\section*{Point of zero charge of a mixed silanol--amine surface}

\textbf{Lecturer.} A model silicon carbonitride film in water carries silanols at density $N_s$ and amines at density $N_n$. Silanols can lose a proton, amines can gain one, and nothing else carries charge. With $h$ the proton activity at the surface and $\mathrm{pH}=-\log_{10}h$ in the bulk, the site constants are
\begin{equation}
K_a=\frac{h\,[\mathrm{SiO^-}]}{[\mathrm{SiOH}]},\qquad
K_n=\frac{h\,[\mathrm{NH_2}]}{[\mathrm{NH_3^+}]} .
\label{eq:constants}
\end{equation}
The sites act independently, and their charge is treated as smeared evenly over the surface. We assume $N_s=4$ and $N_n=1$ per nm$^2$, with $\mathrm{p}K_a=7$ and $\mathrm{p}K_n=10$. Your attempt at the point of zero charge is wrong. Read it out, and we will find the line.

\textbf{Student (wrong attempt).} Each kind of site balances at its own p$K$, so I wrote the net charge per area, with some constant $k>0$, as
\begin{equation}
\sigma=e\,k\left[N_s(\mathrm{p}K_a-\mathrm{pH})+N_n(\mathrm{p}K_n-\mathrm{pH})\right].
\label{eq:faulty}
\end{equation}
Setting it to zero weights the p$K$ values by site fraction:
\begin{equation}
\mathrm{pH}_{\mathrm{wrong}}=\frac{N_s\,\mathrm{p}K_a+N_n\,\mathrm{p}K_n}{N_s+N_n}=7.60.
\end{equation}

\textbf{Lecturer.} Count the charges there. If the surface were neutral, its potential relative to the bulk would be zero in this model, and $h$ would equal the bulk activity $10^{-\mathrm{pH}}$. The constants (\ref{eq:constants}) then give the charged fractions
\begin{equation}
f_-=\frac{K_a}{K_a+h},\qquad f_+=\frac{h}{h+K_n}.
\end{equation}
At your pH that makes 3.20 negative silanols per nm$^2$ against 0.996 positive amines. The counts differ, so the surface is not neutral. That is the symptom.

\textbf{Student.} But for equal densities my formula gives the midpoint of the two p$K$ values, and so does yours. Why should I distrust it?

\textbf{Lecturer.} Because equal densities hide the fault, which sits in line (\ref{eq:faulty}). At zero potential the mean charges per site, in units of $e$, are
\begin{equation}
\begin{array}{rcl}
-f_-&=&-\frac12+\frac12\tanh\left[\frac{\ln 10}{2}(\mathrm{p}K_a-\mathrm{pH})\right],\\[6pt]
f_+&=&+\frac12+\frac12\tanh\left[\frac{\ln 10}{2}(\mathrm{p}K_n-\mathrm{pH})\right].
\end{array}
\end{equation}
At its own p$K$ a site is half ionised, not neutral: a silanol carries $-e/2$ on average, an amine $+e/2$. Your line drops these halves and replaces each $\tanh$ by a straight line. With $N_s=N_n$ the halves cancel, and at the midpoint the two $\tanh$ terms cancel as well. With unequal densities an offset $e(N_n-N_s)/2$ remains.

\textbf{Student.} Then let me keep the average and choose better weights.

\textbf{Lecturer.} No non-negative weights will do here. At $\mathrm{pH}=\mathrm{p}K_a$ half the silanols are charged, which is 2 per nm$^2$. The amines can supply at most 1 per nm$^2$, so the balance is still negative. Now write the zero-potential balance as $q(h)=N_nf_+-N_sf_-$. Its slope is
\begin{equation}
\frac{dq}{dh}=\frac{N_nK_n}{(h+K_n)^2}+\frac{N_sK_a}{(K_a+h)^2}>0 ,
\end{equation}
so neutrality needs a larger $h$, hence a pH below $\mathrm{p}K_a$. Since $\mathrm{p}K_n$ lies above $\mathrm{p}K_a$, the answer lies outside the interval that an average can reach.

\textbf{Student.} So I balance charges instead of p$K$ values?

\textbf{Lecturer.} Yes. The mended line is $q(h)=0$:
\begin{equation}
N_n\,\frac{h}{h+K_n}=N_s\,\frac{K_a}{K_a+h}.
\end{equation}
Multiply by both denominators and collect powers of $h$:
\begin{equation}
N_nh^2+(N_n-N_s)K_ah-N_sK_aK_n=0 .
\end{equation}
The product of the roots is $-N_sK_aK_n/N_n<0$, so exactly one root is positive:
\begin{equation}
h=\frac{(N_s-N_n)K_a+\sqrt{(N_s-N_n)^2K_a^2+4N_sN_nK_aK_n}}{2N_n}.
\end{equation}

\textbf{Student.} And my midpoint?

\textbf{Lecturer.} It survives as a special case. For $N_s=N_n$ the root is $h=\sqrt{K_aK_n}$, so
\begin{equation}
\mathrm{pH}=\frac{\mathrm{p}K_a+\mathrm{p}K_n}{2}.
\end{equation}
For the assumed film the root gives
\begin{equation}
\mathrm{pH}_{\mathrm{pzc}}=6.52.
\end{equation}
There the count is 0.9997 negative silanols and 0.9997 positive amines per nm$^2$, and the charges cancel.

\textbf{Student.} How far off was I?

\textbf{Lecturer.} Your value is too high by 1.08 pH units, which makes your proton activity too small by a factor of 11.9.

How do your average and the charge balance compare when the silanol density changes? The plot shows both against $N_s$, with $N_n=1$ per nm$^2$, $\mathrm{p}K_a=7$ and $\mathrm{p}K_n=10$ held fixed. They cross at $N_s=N_n$, but your average always stays between the two p$K$ values, while the true point of zero charge drops below $\mathrm{p}K_a$ when silanols are in sufficient excess and rises above $\mathrm{p}K_n$ when amines are.

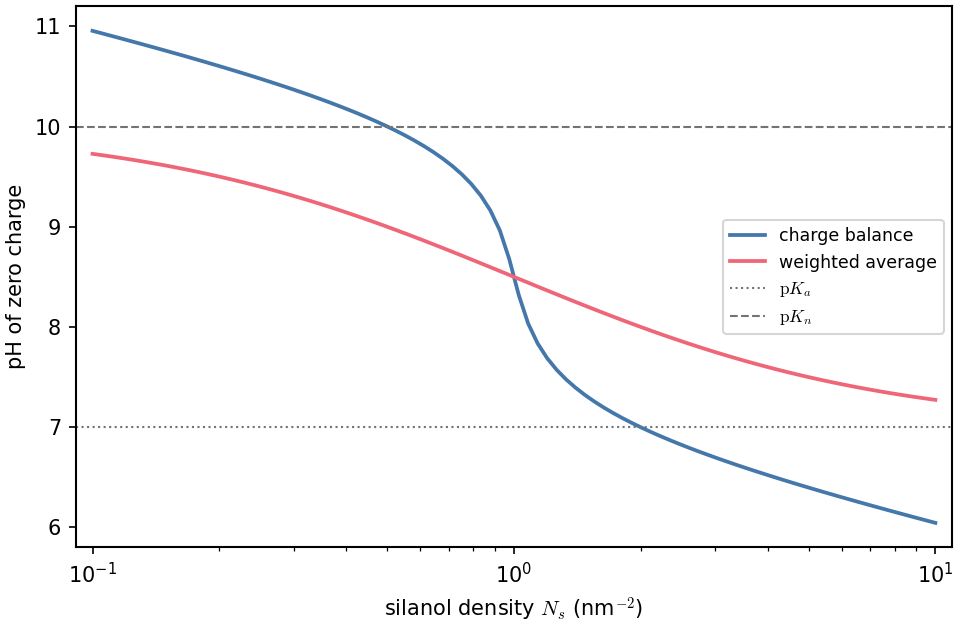

